Dead gate in a fin array: how pitch and fin height move the transit frequency

QUESTION

A silicon fin array has pitch P = 60 nm and fin height H = 35 nm. Its gate rises an assumed clearance c = 15 nm above the fin tops. Predict the sign and size of the change in transit frequency fT when

(a) the pitch is halved to 30 nm;
(b) the fins are raised to 45 nm and the clearance is kept;
(c) the fins are raised to 45 nm and the top of the gate stays where it was;
(d) the fins are raised as in (b), but the clearance is an assumed 2 nm before and after.

All other parameters are held fixed.

OFFICE HOURS

Student: The end faces of the gate control no channel. Why should this dead part of the gate touch fT?

Lecturer: Because it must still be charged. Take one fin of thickness T in a periodic array. The gate covers two walls and the top, so the channel width is w = 2H + T. Let the carriers move at a fixed velocity v along the whole channel of length L, and let the channel charge per area be Cox(VG − VT), with VT fixed. Then the current is I = v Cox w (VG − VT), and the transconductance is gm = v Cox w. The channel charge is Cox w L (VG − VT), so the channel capacitance is Cox w L.

Student: And the dead part?

Lecturer: The gate has height G = H + c and fills one pitch, except where the fin passes through. Each of its two end faces therefore has area

A = (P − T)G + Tc = PG − TH.

The second term of the first form is the metal above the fin. I leave the oxide thickness out of these areas. Let each face look across a spacer of thickness s and permittivity ε at a contact wall that covers it, with a uniform field between them. That gives εA/s per face.

Student: I would count one face. The drain is the output, not ground.

Lecturer: fT is defined with the output shorted for the signal. Source and drain are both at signal ground, so both faces count, and the total is C = Cox w L + 2εA/s. With no series resistance, a gate signal u draws a gate current 2πf C u. I take the drain current as gm u, leaving out the feed-through across the drain spacer. The two are equal at

fT = gm/(2πC) = v / (2π[L + λ]), with λ = 2εA/(s Cox w).

The dead gate acts as an added channel length λ.

Student: Give me a starting value.

Lecturer: For a model device I assume T = 8 nm, L = 20 nm, s = 8 nm, ε = 5 ε₀, Cox = 0.03 F/m² and v = 100000 m/s. Then A = 2720 nm² and w = 78 nm, so λ = 12.9 nm and fT = 484 GHz.

(a) HALF THE PITCH

Student: Half the pitch, half the dead gate, twice the fT.

Lecturer: Two claims, both wrong. Start with the face, PG − TH. Halving P halves the first term, but the fin's cut-out TH stays. So λ drops to less than half:

λ′ = λ/2 − εTH/(s Cox w).

Student: Then fT should more than double.

Lecturer: L does not shrink. Here λ is smaller than L, so L + λ is less than 2L, and even λ = 0 would not double fT. The sign is up, and the new fT must lie between v/(2π[L + λ/2]) = 602 GHz and v/(2πL) = 796 GHz.

Now calculate: λ′ = 5.77 nm and fT = 618 GHz, a rise of 27.5 percent.

(b) TALLER FINS, SAME CLEARANCE

Student: Taller fins give more width, so the dead gate is diluted away.

Lecturer: The gate grows with the fin. An extra height ΔH adds a face (P − T)ΔH and a width 2ΔH. What matters in λ is the ratio A/w, and the added piece has the ratio (P − T)/2 = 26 nm. The present ratio is 34.9 nm. Adding a piece with a lower ratio pulls the total ratio down, so λ falls and fT rises.

Student: How far can that go?

Lecturer: Separate the ratio of the added piece from the rest:

A/w = (P − T)/2 + [Pc − T(P − T)/2]/w.

The bracket does not contain H. As H grows at fixed c, the last term vanishes and λ tends to

λ∞ = ε(P − T)/(s Cox) = 9.59 nm.

So height removes the excess over λ∞, but not λ∞ itself. In our change w goes from 78 to 98 nm, and the excess is multiplied by 0.796.

The calculation gives λ = 12.2 nm and fT = 494 GHz, a rise of 2.07 percent. The ceiling for this route is v/(2π[L + λ∞]) = 538 GHz.

(c) TALLER FINS, SAME GATE TOP

Student: If the gate top stays put, I expect the same gain. The width is the same as in (b).

Lecturer: The width is, but the face is not. With G fixed, PG − TH shrinks by TΔH, because the fin takes the place of gate metal. In (b) the face grew. So fT rises, and by more than in (b).

The clearance is now 5 nm. The calculation gives λ = 9.94 nm and fT = 532 GHz, a rise of 9.78 percent.

(d) TALLER FINS UNDER A THIN CAP

Student: Then I have my rule: taller fins raise fT.

Lecturer: Test it on the bracket Pc − T(P − T)/2. It changes sign at

c* = T(P − T)/(2P) = 3.47 nm.

Student: And 2 nm lies below that.

Lecturer: So the bracket is negative and A/w starts below (P − T)/2. Each added piece of height now has a higher ratio than the fin already there. λ climbs towards λ∞ from below, and fT falls.

Student: By how much?

Lecturer: Compare two devices with the same thin cap. At H = 35 nm, λ = 9.176 nm and fT = 545.5 GHz. At H = 45 nm, λ = 9.261 nm and fT = 543.9 GHz. The fall is 0.29 percent.

Student: The thin-cap device still has the higher fT at both heights.

Lecturer: Yes, because at a given H a smaller c means a smaller face and the same w. The level of fT and its response to height are separate questions.

The plot below shows fT against H at the fixed clearances c = 15 nm and c = 2 nm, with P = 60 nm and the other parameters of the model device unchanged. The thin-cap curve lies higher throughout, yet it falls with height while the other rises. Both approach the same level, v/(2π[L + λ∞]) = 538 GHz, from opposite sides.

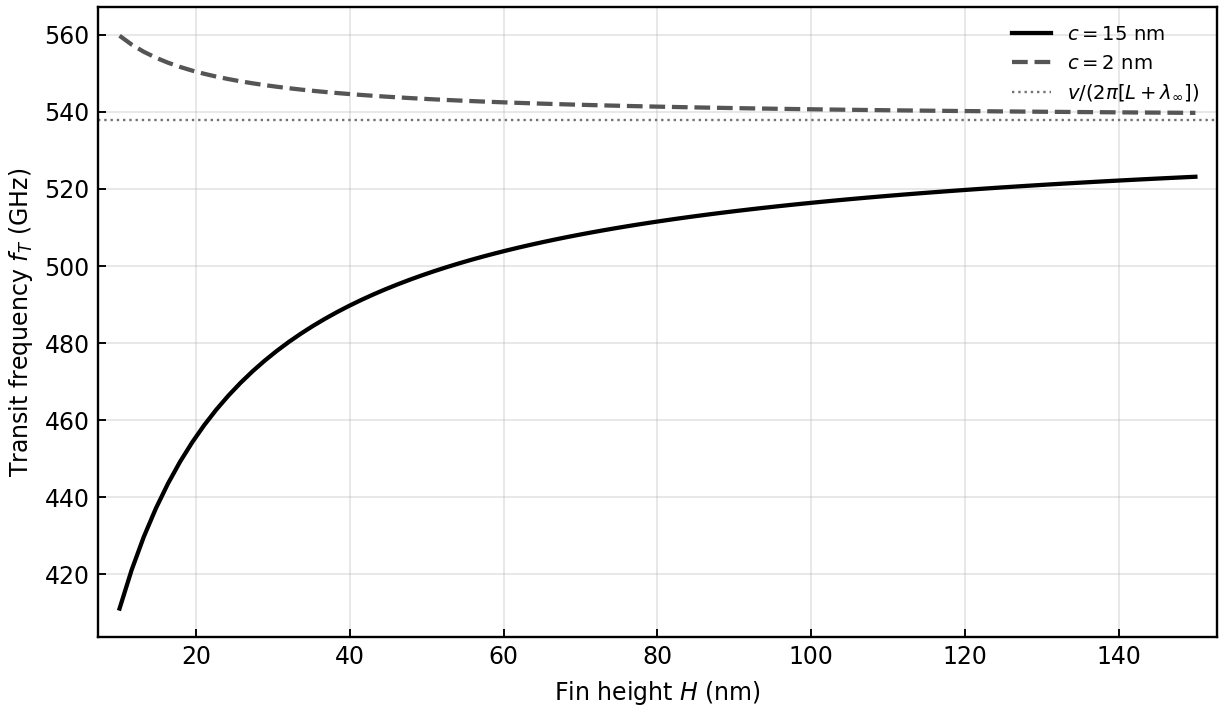

ANSWER

Student: Let me state it, then. 

(a) Halving the pitch: fT up by 27.5 percent.
(b) Raising the fins at the thick clearance: up by 2.07 percent.
(c) Raising the fins under a fixed gate top: up by 9.78 percent.
(d) Raising the fins at the thin clearance: down by 0.29 percent.

Lecturer: And the sign rule for height at fixed clearance?

Student: Compare c with T(P − T)/(2P). Above it, taller fins raise fT; below it, they lower fT; at equality, λ = λ∞ at every height and fT does not respond.